# Oral examination: shallow and steep islands

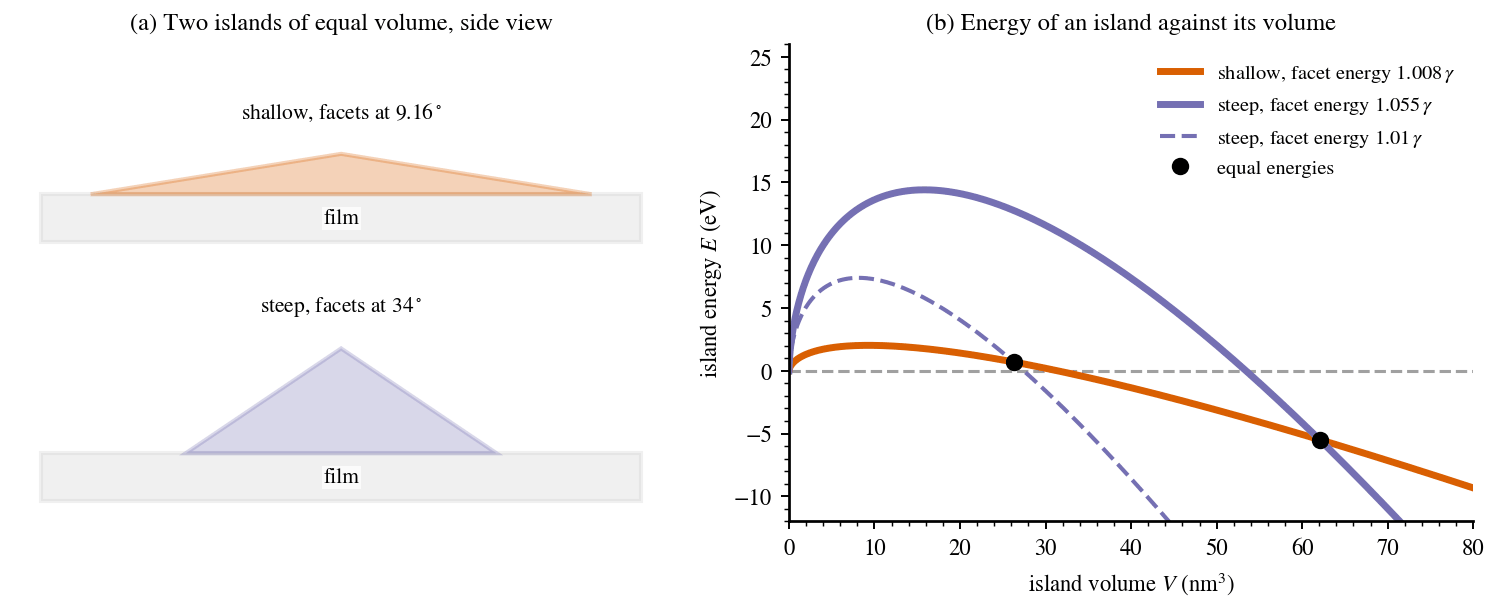

**Examiner:** These are model energies of single islands on a strained film, relative to the flat film. Follow the solid curves. Which shape wins?

**Student:** Up to about 31 nm³ neither does, because both curves lie above zero. Then the shallow island is lowest, until the right-hand dot near 62 nm³. Beyond that the steep one wins: it costs more surface but relieves more strain.

**Examiner:** Now lower the steep facet energy from 1.055γ to 1.01γ, where γ is the surface energy of the flat film. What happens to the barrier?

**Student:** The facet energy drops by about 4%, so the barrier drops by about 4%.

**Examiner:** Compare the tops of the two violet curves.

**Student:** About 14.4 and 7.4 eV. It has almost halved! So I used the wrong quantity. The facets replace flat surface, and only the difference is paid. Per unit of base area, in units of γ, that is

$$\frac{1.055}{\cos 34^\circ}-1=0.273,\qquad \frac{1.01}{\cos 34^\circ}-1=0.218.$$

The cost falls by 20%.

**Examiner:** Twenty per cent is not half.

**Student:** With volume $V$, the energy is $aV^{2/3}-bV$: surface cost minus strain relief. Its maximum is proportional to $a^3/b^2$. The angle and strain are unchanged, so $b$ is too, and the barrier scales by $(0.218/0.273)^3\approx0.51$.

**Examiner:** Look at the left-hand dot. With the cheaper steep facets, is the shallow island ever the lowest of the three, flat film included?

**Student:** No. That dot lies above zero. Before it, the flat film is lower than both islands; after it, the steep island is lower than the shallow one.

**Examiner:** So shallow islands can't appear?

**Student:** That doesn't follow. The orange barrier is only about 2 eV, against 7.4 eV for the dashed curve. Shallow islands could still form first and turn steep as they grow. The crossing tells me which shape is lower in energy, not which is easier to start.

The calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
